Dear colleague,

In a compensated p-type sample at low temperature, impact ionisation frees holes from neutral acceptors and capture returns them to ionised ones. The seven problems below derive the field at which the first process overtakes the second, and then apply the result to a model of your indium-doped germanium series with varied compensation.

Conventions. Na and Nd are the acceptor and donor densities, with Na > Nd > 0. N = Na − Nd is their difference, κ = Nd/Na is the compensation ratio, and p is the density of free holes. The symbol e is the positive elementary charge, k is Boltzmann's constant, E is the magnitude of the field, and hole energies ε are counted from the band edge into the band. The sample and the field are homogeneous.

PROBLEM 1. THE RATE EQUATION

Each neutral acceptor releases its hole thermally at the rate A_T. A free hole ionises neutral acceptors with the coefficient A_I, and ionised acceptors capture free holes with the coefficient B_T. All donors have given their electrons to acceptors, free electrons are absent, and capture assisted by a second hole is left out. Find dp/dt in terms of p.

Solution. The positive charges are the free holes and the ionised donors; the negative charges are the ionised acceptors. Neutrality therefore gives

density of ionised acceptors = Nd + p.

The remaining acceptors are neutral:

density of neutral acceptors = Na − (Nd + p) = N − p.

Thermal release contributes A_T(N − p), impact ionisation contributes A_I p(N − p), and capture removes B_T p(Nd + p). Hence

dp/dt = (A_T + A_I p)(N − p) − B_T p(Nd + p).

A_T is a rate per time, while A_I and B_T are volumes per time. The donors enter twice: they reduce the number of holes available for release, and they leave Nd acceptors ready to capture even when p = 0.

For n-type material, exchange Na and Nd and read p as the electron density. The derivation is otherwise unchanged.

PROBLEM 2. ONE STABLE STEADY STATE

Let A_T, A_I and B_T be positive and independent of p at a given field. Show that the rate equation has one steady state with 0 < p < N, and that every initial density in this interval tends to it.

Solution. Multiply out and collect powers of p:

dp/dt = A_T N + G p − S p²,
G = A_I N − B_T Nd − A_T,
S = A_I + B_T.

The roots of the right-hand side have the product −A_T N/S, which is negative. One root is therefore positive and the other negative. With

D = √(G² + 4 S A_T N),

the positive root is

p* = (G + D)/(2S).

At p = N the right-hand side equals −B_T N Na, which is negative, so p* lies below N. At p = 0 it equals A_T N, which is positive. The density thus rises when it is below p* and falls when it is above p*, so it approaches p* from either side.

The slope of the right-hand side at p* is G − 2S p* = −D. Small deviations from the steady state decay as exp(−Dt).

Multiplying numerator and denominator by D − G gives a second form of the same root:

p* = 2 A_T N/(D − G).

This form is convenient when G is negative, because its denominator is then a sum of two positive terms.

PROBLEM 3. THE BREAKDOWN CONDITION

Keep A_I, B_T, N and Nd fixed and let A_T tend to zero. Find the leading behaviour of p*, and identify the breakdown condition.

Solution. Define the net multiplication rate at small hole density,

g = A_I N − B_T Nd.

As A_T tends to zero, G tends to g and D tends to |g|. There are three cases.

(a) g < 0. In the second form of p*, the denominator D − G tends to 2|g|. To leading order in A_T,

p* = A_T N/(B_T Nd − A_I N).

The hole density is proportional to the thermal release rate and vanishes with it. Impact ionisation enlarges the density by reducing the denominator.

(b) g > 0. In the first form, G + D tends to 2g, so

p* → (A_I N − B_T Nd)/(A_I + B_T).

This density remains finite when thermal release vanishes.

(c) g = 0. Now G = −A_T, and the leading term of D is 2√(S A_T N). Therefore, to leading order,

p* = √(A_T N/(A_I + B_T)).

The leading formula of case (a) diverges as g approaches zero, whereas the root itself stays finite. Thermal release thus rounds the transition, and the limit A_T → 0 makes it sharp. In that limit the breakdown field E_c is defined by g = 0:

A_I(E_c)(Na − Nd) = B_T(E_c) Nd.

Division by Na B_T puts the compensation on one side:

A_I(E_c)/B_T(E_c) = κ/(1 − κ).

The same condition follows from the dynamics. With A_T = 0 the rate equation is dp/dt = g p − S p². A small seed of holes grows as exp(gt) when g > 0 and dies out when g < 0.

This form has a direct use for your series. If A_I and B_T are the same functions of field in every sample, each pair of measured κ and E_c gives one point of the curve A_I/B_T against field. No value of A_I or B_T has to be known beforehand.

PROBLEM 4. THE DELAY AFTER SWITCHING

The field is switched at t = 0 to a new value, and the coefficients take their new values at once. The initial density p₀ lies below p*/2. Find the time t_d at which the density reaches p*/2.

Solution. Call the negative root −q. The product of the roots gives q = A_T N/(S p*), and the difference of the roots gives S(p* + q) = D. The rate equation factorises as

dp/dt = S(p* − p)(p + q).

Consequently,

d/dt ln[(p + q)/(p* − p)] = (dp/dt)(p* + q)/[(p + q)(p* − p)] = S(p* + q) = D.

The logarithm grows linearly in time. Taking its difference between p₀ and p*/2 yields

t_d = (1/D) ln{ (p*/2 + q)(p* − p₀)/[(p*/2)(p₀ + q)] }.

The prefactor 1/D is the relaxation time of Problem 2. The logarithm contains the factor (p* − p₀)/(p₀ + q), which grows as p₀ falls. At given final coefficients, a lower initial density therefore lengthens the delay.

PROBLEM 5. COEFFICIENTS FOR HOT HOLES

The holes occupy one isotropic parabolic band of mass m and have a Maxwell distribution at temperature T_h. The acceptor has one bound level with ionisation energy ε_i. The cross-sections are modelled as

impact ionisation: σ_I(ε) = σ₀(1 − ε_i/ε) for ε > ε_i, and zero otherwise;
capture: σ_B(ε) = s ε_i/ε.

Here σ₀ and s are constants. Find A_I, B_T and their ratio. Then find A_T when thermal release is due to the lattice at temperature T_L.

Solution. A hole of energy ε has the speed √(2ε/m). The normalised energy distribution is

f(ε) = (2/√π)(kT_h)^(−3/2) √ε exp(−ε/kT_h).

Each coefficient is the average of cross-section times speed. Introduce

u = ε_i/(kT_h), v = √(8kT_h/(πm)),

where v is the mean speed. The product of speed and √ε is proportional to ε, which cancels the 1/ε in both cross-sections. For impact ionisation the remaining integral is

∫ (ε − ε_i) exp(−ε/kT_h) dε from ε_i to ∞ = (kT_h)² exp(−u).

For capture it is

∫ ε_i exp(−ε/kT_h) dε from 0 to ∞ = ε_i kT_h.

Restoring the prefactors gives

A_I = σ₀ v exp(−u),
B_T = s u v.

The speed cancels in the ratio. With ρ = σ₀/s,

A_I/B_T = ρ exp(−u)/u.

This ratio falls with increasing u and therefore rises with the hole temperature.

For A_T, use detailed balance at zero field, where T_h = T_L. Thermal release must then balance capture on its own. The band state and the bound state each have a spin factor of two, and the ionised centre is nondegenerate. The spin factors cancel in the law of mass action:

p × (ionised density)/(neutral density) = (m k T_L/(2πħ²))^(3/2) exp(−ε_i/(kT_L)).

Equating release and capture gives

A_T = B_T(T_L) (m k T_L/(2πħ²))^(3/2) exp(−ε_i/(kT_L)).

The lattice is assumed to stay at T_L when the holes are heated, and any direct effect of the field on thermal release, such as a lowering of the barrier for escape, is left out. In this model A_T therefore keeps its zero-field value in the field.

PROBLEM 6. FROM COMPENSATION TO FIELD

The hole mobility μ and the energy relaxation time τ are constants. Field heating balances the energy loss to the lattice:

e μ E² = 3k(T_h − T_L)/(2τ).

Find the hole temperature T_c at breakdown, the breakdown field E_c, and the direction in which both change with compensation.

Solution. Insert the ratio of Problem 5 into the breakdown condition:

ρ exp(−u_c)/u_c = κ/(1 − κ).

Rearrangement gives

u_c exp(u_c) = ρ(1 − κ)/κ.

The Lambert function W(x) is defined for positive x as the positive solution of W exp(W) = x. Therefore

u_c = W(ρ(1 − κ)/κ),
T_c = ε_i/(k u_c).

The energy balance converts this temperature into a field:

E_c = √[3k(T_c − T_L)/(2 e μ τ)].

A positive breakdown field requires T_c > T_L, which means u_c < ε_i/(kT_L). Since T_h rises with E and A_I/B_T rises with T_h, the condition is then met at one field.

To find the trend, take the logarithm of the equation for u_c and differentiate with respect to κ:

(1 + 1/u_c) du_c/dκ = −1/[κ(1 − κ)],

du_c/dκ = −u_c/[κ(1 − κ)(1 + u_c)].

The derivative is negative. Stronger compensation thus lowers u_c and raises both T_c and E_c. At fixed κ, μ and τ, the acceptor density itself drops out of E_c.

PROBLEM 7. INDIUM-DOPED GERMANIUM AT 4.2 K

Your series is represented by four samples with Na = 2 × 10¹³ cm⁻³ and κ = 0.02, 0.1, 0.3 and 0.6. Find their breakdown fields. For the sample with κ = 0.1, find the hole density below, at and above breakdown, and the switching delay.

Model. The indium acceptor is represented by a hydrogenic centre with an assumed isotropic mass m = 0.2 times the free-electron mass. The relative permittivity is ε_r = 16.2, a compiled value for germanium at 300 K (Ioffe Institute), and is assumed to hold at 4.2 K. The ionisation energy and orbital radius are

ε_i = m e⁴/[2(4πε₀ε_r ħ)²] = 10.4 meV,
a = 4πε₀ε_r ħ²/(m e²) = 4.29 nm.

The ionisation cross-section scale is assumed to be σ₀ = πa², which equals 5.77 × 10⁻¹³ cm². Further assumed parameters are s = 10⁻¹³ cm², μ = 10⁵ cm²/(V s) and τ = 1 ns, the same for all four samples. The numbers below are results of this model.

Solution for the fields. The cross-section ratio is ρ = 5.77. The formulas of Problem 6 give:

κ = 0.02: u_c = 4.21, T_c = 28.6 K, E_c = 5.62 V/cm
κ = 0.1: u_c = 2.89, T_c = 41.6 K, E_c = 6.96 V/cm
κ = 0.3: u_c = 1.94, T_c = 62.1 K, E_c = 8.65 V/cm
κ = 0.6: u_c = 1.18, T_c = 102 K, E_c = 11.2 V/cm

At zero field ε_i/(kT_L) = 28.6, which exceeds all four values of u_c. Each sample therefore has a positive breakdown field.

The step from compensation to breakdown field in Problem 6 is plotted here as E_c against κ, with ρ = 5.77, T_L = 4.2 K, μ = 10⁵ cm²/(V s) and τ = 1 ns held fixed; the points mark the four samples. The field rises throughout, and it does so more steeply towards weak and strong compensation than in between.

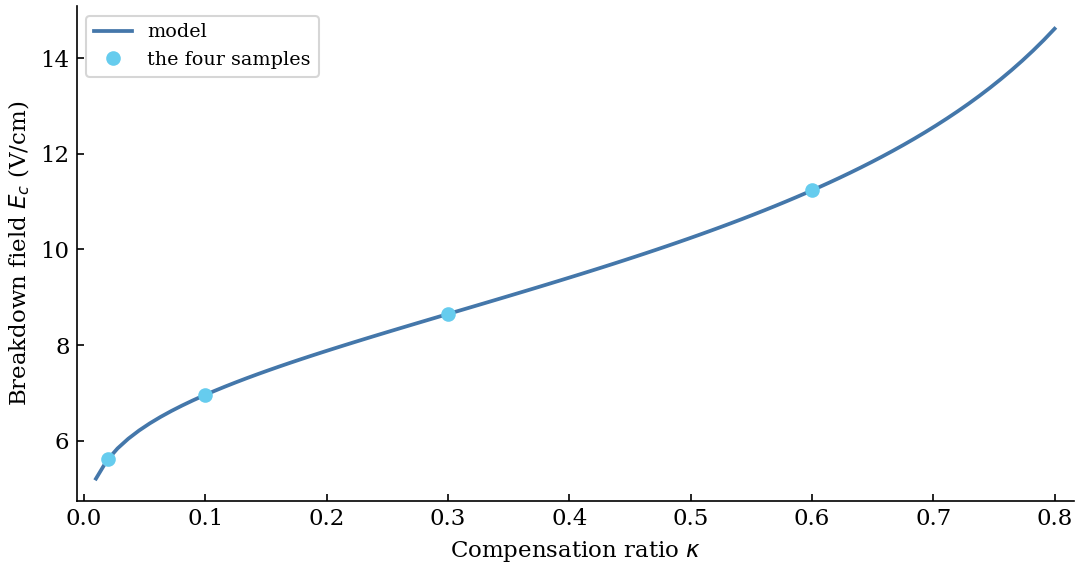

Check of the energy balance. Ionisation and capture also carry energy, which the balance of Problem 6 omits. At breakdown, in the limit A_T → 0, each free hole causes A_I N ionisations per unit time, and each ionisation costs ε_i. Captures occur at the equal rate B_T Nd per hole. The energies of captured holes are weighted by exp(−ε/kT_c), so their mean is kT_c. The omitted loss per hole is therefore A_I N(ε_i + kT_c). Its ratio to the retained loss is

x = 2τ A_I N(ε_i + kT_c)/[3k(T_c − T_L)].

In the order of the list, x is 0.51, 1.5, 2.7 and 3.0 percent. The rate condition fixes T_c without using the energy balance. Including the omitted loss thus leaves T_c unchanged and multiplies E_c by √(1 + x). For κ = 0.1 the field becomes 7.009 V/cm instead of 6.957 V/cm. The densities below use the simpler balance.

Solution for the densities. For κ = 0.1, N = 1.80 × 10¹³ cm⁻³ and Nd = 2.00 × 10¹² cm⁻³. Detailed balance gives A_T = 0.00548 s⁻¹. Since T_h − T_L is proportional to E², the hole temperature at any field is

T_h = T_L + (T_c − T_L)(E/E_c)².

The coefficients of Problem 5 and the root of Problem 2 then yield:

E = 0: p* = 6050 cm⁻³
E = 0.8 E_c: T_h = 28.2 K, p* = 1.89 × 10⁴ cm⁻³
E = E_c: T_h = 41.6 K, p* = 1.85 × 10⁸ cm⁻³
E = 1.2 E_c: T_h = 58.1 K, p* = 3.20 × 10¹² cm⁻³

Between 0.8 E_c and 1.2 E_c the hole density grows by a factor of 1.70 × 10⁸. With constant mobility the current density is e μ p E, and it grows by a factor of 2.55 × 10⁸. At the upper field, a fraction 0.178 of the N available holes is free. The rest remain bound because capture continues above breakdown.

Solution for the delay. Start from the zero-field density and switch to 1.2 E_c. The relaxation time of small deviations is 1/D = 105 ns. Problem 4 gives

t_d = 2010 ns.

This is 2010 times the energy relaxation time τ, so the holes heat up long before their density reaches half its final value. That separation of times supports the premise of Problem 4 that the coefficients change at once.

For your series, the condition to test is therefore A_I(E_c)/B_T(E_c) = κ/(1 − κ). In this model it places the breakdown fields between 5.62 V/cm at κ = 0.02 and 11.2 V/cm at κ = 0.6.